\paragraph{``Two inverters are cross-coupled.''}
Let $V_1$ and $V_2$ be the node voltages and $V_{DD}$ the supply. Measure both from half the supply:
\begin{equation}
u=\frac{2V_1}{V_{DD}}-1,\qquad v=\frac{2V_2}{V_{DD}}-1 .
\end{equation}
Inverter 1 gives $v=f(u)$, inverter 2 gives $u=g(v)$. Both axes are scaled alike, so slopes keep their values. The premises are that $f$ and $g$ fall, are continuously differentiable, and take values strictly between $-1$ and $1$ on $[-1,1]$. An equilibrium satisfies both equations, and its loop gain is $P=f'(u)\,g'(v)\ge 0$.

\paragraph{``Take unequal inverters.''}
The model cell has midpoint gains $A_1=0.8$ and $A_2=3$, a supply of 0.9 V, and the assumed curves
\begin{equation}
f(u)=-\tanh(A_1u),\qquad g(v)=-\tanh(A_2v).
\label{eq:curves}
\end{equation}
The midpoint $u=v=0$ is an equilibrium. Eliminating $v$ gives $u=\tanh(A_2\tanh(A_1u))$, which is also solved by $u=\pm u_s$ with $u_s=0.959$. The other node then sits at $v=\mp v_s$, with $v_s=\tanh(A_1u_s)=0.645$. These two solutions are the stored levels.

\paragraph{Wrong attempt: ``The gain must exceed 1 where the bit is stored.''}
\textbf{This argument is wrong.} A latch needs regeneration, hence a loop gain above 1. The bit sits at the stored levels, so the gain is taken there:
\begin{equation}
P_s=A_1A_2(1-u_s^2)(1-v_s^2)=0.112.
\label{eq:ps}
\end{equation}
Then comes the conclusion
\begin{equation}
P_s<1\quad\Longrightarrow\quad\mbox{the cell cannot hold a bit.}
\label{eq:slip}
\end{equation}
On this view the two states merge at the midpoint, and their separation is zero.

\paragraph{Symptom: ``Merge, from where?''}
The attempt inserts two distinct equilibria and concludes that they cannot be kept apart. Yet a small displacement $\delta u$ from a stored level, carried once round the static loop, returns to first order as $P_s\,\delta u=0.112\,\delta u$. It shrinks towards that stored level, not towards the midpoint. The small gain therefore describes restoration of the bit.

\paragraph{Faulty line.}
The value in (\ref{eq:ps}) is correct; the implication (\ref{eq:slip}) is false. Regeneration has to drive the cell away from the equilibrium that separates the two states. A gain above 1 is therefore required at the midpoint, and a gain below 1 at the stored levels.

\paragraph{Mended: ``Stable if the product is below 1.''}
Stability needs a law of motion. Let each node relax towards the static output of the inverter that drives it, with positive time constants:
\begin{equation}
\tau_1\dot u=g(v)-u,\qquad \tau_2\dot v=f(u)-v .
\end{equation}
Small deviations proportional to $e^{\lambda t}$ obey
\begin{equation}
\tau_1\tau_2\lambda^2+(\tau_1+\tau_2)\lambda+1-P=0 .
\label{eq:char}
\end{equation}
The discriminant is $(\tau_1-\tau_2)^2+4\tau_1\tau_2P\ge0$, so both roots are real. Their sum is negative and their product is $(1-P)/(\tau_1\tau_2)$. For $P<1$ both roots are negative and the equilibrium is stable. For $P>1$ one root is positive and it is unstable. For $P=1$ one root is zero, and the linear test does not decide.

\paragraph{``Two further equilibria follow.''}
Define $h(u)=g(f(u))-u$, whose zeros are the equilibria. The bounds on the outputs give $h(-1)>0$ and $h(1)<0$. At an equilibrium $u_m$ with $P>1$,
\begin{equation}
h'(u_m)=P-1>0,
\end{equation}
so $h$ is negative just left of $u_m$ and positive just right of it. By the intermediate value theorem there is at least one further zero on each side. At the nearest zero on either side $h$ passes from positive values or to negative ones in such a way that $h'\le0$, hence $P\le1$. If $P\ne1$ there, both neighbours are stable, so the cell has at least two stable states.

\paragraph{``And in this cell?''}
At the midpoint
\begin{equation}
P_m=A_1A_2=2.4>1,
\end{equation}
although inverter 1 alone has a gain below 1. For the curves (\ref{eq:curves}),
\begin{equation}
h'(u)=\frac{A_1A_2}{\cosh^2(A_1u)\,\cosh^2(A_2\tanh(A_1u))}-1 ,
\end{equation}
which falls strictly for $u>0$. Starting from $h(0)=0$, $h$ rises, then falls, and has one positive zero. Since $h$ is odd, there is one negative zero too. The cell has three equilibria: an unstable midpoint and two stable stored states.

Where does the loop gain exceed 1, at the midpoint or at the stored levels? The plot shows the value $g(f(u))$ returned after one turn round the static loop, for $A_1=0.8$ and $A_2=3$, together with the line of unchanged $u$; the two cross at the equilibria, where the slope of the curve is the loop gain. The curve is steeper than the line at the midpoint and flatter than it at both stored levels.

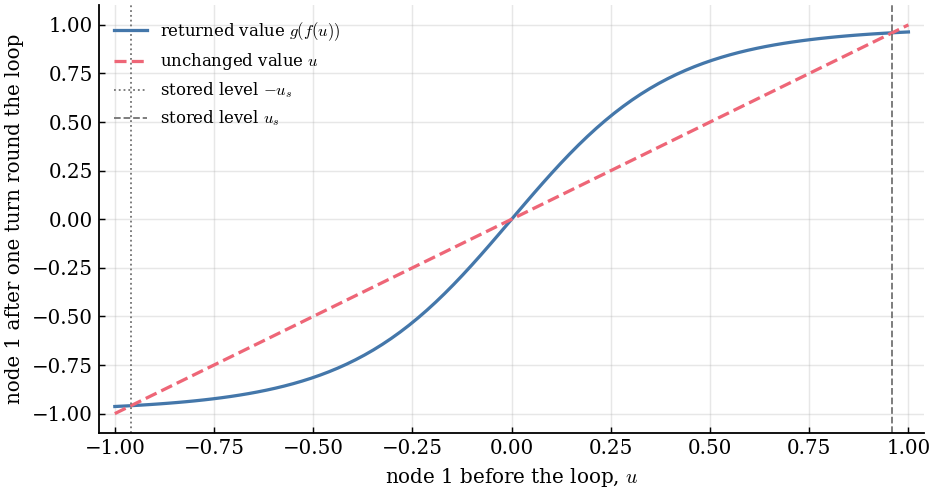

\paragraph{Size of the error.}
The attempt uses 0.112 where the test for regeneration needs 2.4, too small by a factor of 21.5. It predicts zero separation between the states. The model gives
\begin{equation}
\Delta V_1=V_{DD}u_s=0.863\ \mathrm{V},\qquad
\Delta V_2=V_{DD}v_s=0.581\ \mathrm{V}.
\end{equation}
The sign of the motion is wrong as well. For $\tau_1=\tau_2=\tau$, (\ref{eq:char}) gives the larger root $\lambda=(\sqrt P-1)/\tau$. In the mode of this root, a small deviation from the midpoint grows at the rate $0.549/\tau$, whereas inserting $P_s$ there would make it decay at the rate $0.666/\tau$.